MAGNON DEPLETION AND CURIE TEMPERATURE OF AN EASY-AXIS TWO-DIMENSIONAL FERROMAGNET
Solution key, 30 marks

PREMISES AND CONVENTIONS

Spins of length S (in units of ħ) sit on the N sites of a planar lattice with periodic boundaries. The area per spin is A, so the sample area is NA. The Hamiltonian is

H = −J Σ⟨ij⟩ Sᵢ·Sⱼ − λ Σ⟨ij⟩ Sᵢᶻ Sⱼᶻ,  J > 0, λ > 0,

where each nearest-neighbour pair ⟨ij⟩ is counted once. The λ term makes z the easy axis. The ordered state points along +z. Wavevectors are called q, and τ = k_B T is the thermal energy.

The derivation uses four premises.
P1. The spin deviations are treated as free bosons: H is kept to second order in the boson operators.
P2. The lowest magnon branch is replaced by its long-wavelength form ε(q) = Δ + Dq², extended over the whole q plane. Any higher branch is left out.
P3. N is large, so sums over q become integrals.
P4. The Curie temperature T_c is estimated as the temperature at which the depletion S − ⟨Sᶻ⟩ obtained from P1 to P3 reaches S.

(a) Find the quadratic magnon Hamiltonian. [5 marks]

The Holstein–Primakoff representation is

Sᵢᶻ = S − nᵢ,  Sᵢ⁺ = √(2S) √(1 − nᵢ/2S) aᵢ,  Sᵢ⁻ = (Sᵢ⁺)†,

with nᵢ = aᵢ†aᵢ. To the order required by P1, Sᵢ⁺ = √(2S) aᵢ and Sᵢ⁻ = √(2S) aᵢ†.

For one pair, the longitudinal part of H becomes

−(J + λ)(S − nᵢ)(S − nⱼ) = −(J + λ)S² + (J + λ)S(nᵢ + nⱼ) + fourth order.

The transverse part becomes

−(J/2)(Sᵢ⁺Sⱼ⁻ + Sᵢ⁻Sⱼ⁺) = −JS(aᵢ†aⱼ + aⱼ†aᵢ) + fourth order.

A site with z neighbours belongs to z pairs. Summing over the pairs gives

H = E_F + zS(J + λ) Σᵢ nᵢ − JS Σ⟨ij⟩ (aᵢ†aⱼ + aⱼ†aᵢ),

where E_F is the energy of the fully aligned state. No terms aa or a†a† occur. The state without bosons is therefore an eigenstate, and it has ⟨Sᶻ⟩ = S. Parts (b) and (c) show for their two lattices that every magnon energy is positive, so this state is the ground state of the quadratic Hamiltonian and the depletion is purely thermal.

(b) Find Δ and D for the square lattice with lattice constant a. [4 marks]

Here z = 4 and A = a². Inserting aⱼ = N^(−1/2) Σ_q exp(iq·rⱼ) a_q diagonalises H:

ε(q) = 4S(J + λ) − 2JS[cos(q_x a) + cos(q_y a)]
  = 4λS + 2JS[2 − cos(q_x a) − cos(q_y a)].

The bracket is never negative and vanishes at q = 0, so the gap is Δ = 4λS > 0. With 1 − cos u = u²/2 to second order,

ε(q) = Δ + JSa²(q_x² + q_y²) = Δ + Dq²,  D = JSa².

Hence D/A = JS on the square lattice.

(c) Repeat this for the honeycomb lattice with lattice constant a. [5 marks]

Here z = 3, and the unit cell of area (√3/2)a² holds two spins, one on each sublattice. The area per spin is A = (√3/4)a².

Every neighbour lies on the other sublattice. For each q the quadratic Hamiltonian is a 2 × 2 matrix with diagonal elements 3S(J + λ) and off-diagonal elements −JS f(q) and −JS f(q)*. The function f(q) = Σ_δ exp(iq·δ) runs over the three neighbour vectors δ. The eigenvalues are

ε±(q) = 3λS + JS[3 ± |f(q)|].

Multiplying f by its conjugate gives

|f(q)|² = 3 + 2 Σₘ cos(q·aₘ),  m = 1, 2, 3,

where the aₘ are the differences between the neighbour vectors. They have length a and directions 60° apart, up to sign. For such a triple, Σₘ (q·aₘ)² = (3/2)a²q². To second order in q,

|f|² = 9 − (3/2)a²q²,  |f| = 3 − a²q²/4.

Since |f| ≤ 3, the lower branch ε₋ has its minimum at q = 0. It gives

Δ = 3λS,  D = JSa²/4,  D/A = JS/√3.

The upper branch is the one left out under P2.

(d) Derive the depletion. [5 marks]

Each magnon lowers the total Sᶻ by one unit, because Σᵢ Sᵢᶻ = NS − Σᵢ nᵢ and the total boson number is the sum of the mode occupations. The thermal average runs over all boson numbers with weight exp(−H/τ), so the chemical potential is zero and the occupation of each mode is the Bose function. Averaged over the sites,

S − ⟨Sᶻ⟩ = (1/N) Σ_q 1/[exp(ε(q)/τ) − 1].

A branch has one allowed q per area (2π)²/(NA) of the q plane. This holds for both lattices, since NA is the sample area in each case. By P3 and P2,

S − ⟨Sᶻ⟩ = A ∫ d²q/(2π)² · 1/[exp((Δ + Dq²)/τ) − 1]
  = (A/2π) ∫₀^∞ q dq / [exp((Δ + Dq²)/τ) − 1].

Substitute ε = Δ + Dq², so that q dq = dε/(2D):

S − ⟨Sᶻ⟩ = (A/4πD) ∫_Δ^∞ dε / [exp(ε/τ) − 1].

The integrand has the antiderivative τ ln(1 − exp(−ε/τ)), as differentiation shows:

d/dε [τ ln(1 − exp(−ε/τ))] = exp(−ε/τ)/[1 − exp(−ε/τ)] = 1/[exp(ε/τ) − 1].

The antiderivative vanishes at the upper limit. The lower limit enters with a minus sign, so

S − ⟨Sᶻ⟩ = −(A k_B T/4πD) ln[1 − exp(−Δ/k_B T)].  (1)

The logarithm is negative, so the depletion is positive. As Δ → 0 at fixed T > 0, the right-hand side diverges: without a gap, these premises allow no ordered moment at any non-zero temperature.

(e) Obtain the Curie temperature. [6 marks]

Define L(x) = −ln(1 − exp(−x)) for x > 0, and the energy

E₀ = 4πDS/A.

Setting the depletion in (1) equal to S, as P4 prescribes, gives

τ_c L(Δ/τ_c) = E₀,  τ_c = k_B T_c.  (2)

Equation (2) has one solution. The Bose occupation of every mode rises with temperature, so the left-hand side increases with τ_c. It tends to zero as τ_c → 0, and the lower bound found next shows that it grows without limit as τ_c → ∞.

To bound L, use two forms of the same quantity:

1 − exp(−x) = ∫₀ˣ exp(−s) ds < x,
1 − exp(−x) = 2 exp(−x/2) sinh(x/2) > x exp(−x/2).

The second inequality follows from sinh y > y for y > 0. Taking minus the logarithm of both bounds,

ln(1/x) < L(x) < ln(1/x) + x/2.

With x = Δ/τ_c, equation (2) therefore implies

τ_c ln(τ_c/Δ) < E₀ < τ_c ln(τ_c/Δ) + Δ/2.  (3)

When Δ is small compared with E₀, the term Δ/2 may be dropped against E₀. The result is

k_B T_c ≈ E₀/ln(k_B T_c/Δ).  (4)

For the two lattices, parts (b) and (c) give

square:  E₀ = 4πJS²,  k_B T_c ≈ 4πJS²/ln(k_B T_c/Δ),
honeycomb:  E₀ = 4πJS²/√3,  k_B T_c ≈ (4πJS²/√3)/ln(k_B T_c/Δ).

(f) Solve (4) and show that the dependence on the gap is logarithmic. [3 marks]

Put y = ln(τ_c/Δ), so that τ_c = Δ exp(y). Equation (4), read as an equality, becomes

y exp(y) = E₀/Δ.

Its positive solution is y = W(E₀/Δ), where W is the principal branch of the Lambert function. Thus

k_B T_c ≈ E₀/W(E₀/Δ).  (5)

By the left inequality in (3), this value lies above the solution of (2), because τ ln(τ/Δ) increases with τ for τ > Δ.

Taking the logarithm of y exp(y) = E₀/Δ gives y + ln y = ln(E₀/Δ). As Δ → 0, y grows without limit and ln y/y → 0, so y/ln(E₀/Δ) → 1. To leading order,

k_B T_c → E₀/ln(E₀/Δ).

The Curie temperature thus goes to zero with the gap, but only as an inverse logarithm.

The local sensitivity follows by differentiating τ_c ln(τ_c/Δ) = E₀ at fixed E₀:

dτ_c [ln(τ_c/Δ) + 1] − τ_c dΔ/Δ = 0,

d ln T_c/d ln Δ = 1/[1 + ln(k_B T_c/Δ)].  (6)

(g) Evaluate the result for a model of a CrBr₃ monolayer. [2 marks]

The model is a honeycomb ferromagnet. Its lattice type and all its parameters are assumed: spin S = 3/2, exchange J = 1 meV in the pair convention above, and magnon gap Δ = 0.1 meV. The numbers below are results of this model.

From Δ = 3λS, the anisotropic exchange is λ = 0.0222 meV. The energy scale is

E₀ = 4πJS²/√3 = 16.3 meV,  E₀/Δ = 163.

Numerical solution of (2) gives

k_B T_c = 4.321 meV,  T_c = 50.1 K.

The logarithm in (4) is then ln(k_B T_c/Δ) = 3.77. The closed form (5) gives k_B T_c ≈ 4.332 meV, which lies above the solution of (2), as part (f) requires.

At T = 10 K, equation (1) with D/A = JS/√3 gives a depletion of 0.175 per spin. The moment is then ⟨Sᶻ⟩/S = 0.883 of its full value.

The sensitivity (6) at T_c is 0.210. If the gap is reduced tenfold to 0.01 meV with J and S unchanged, equation (2) gives T_c = 33.4 K. The model's Curie temperature falls to 0.667 of its former value, so more than half of it survives a tenfold loss of the gap.

The closed form (5) stays close to the solution of (2) over the whole range of gaps shown. The curves give T_c against Δ, on a logarithmic gap axis, for the honeycomb model with J = 1 meV and S = 3/2 held fixed. The leading-order form E₀/ln(E₀/Δ) lies clearly below both, even at the smallest gaps plotted.

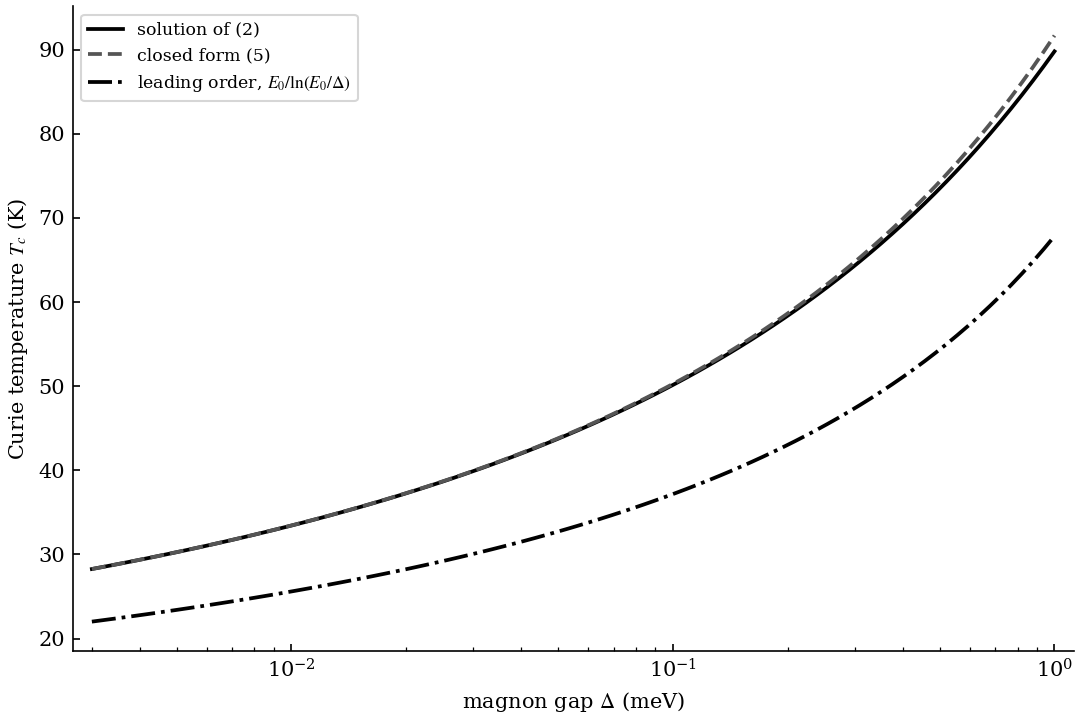

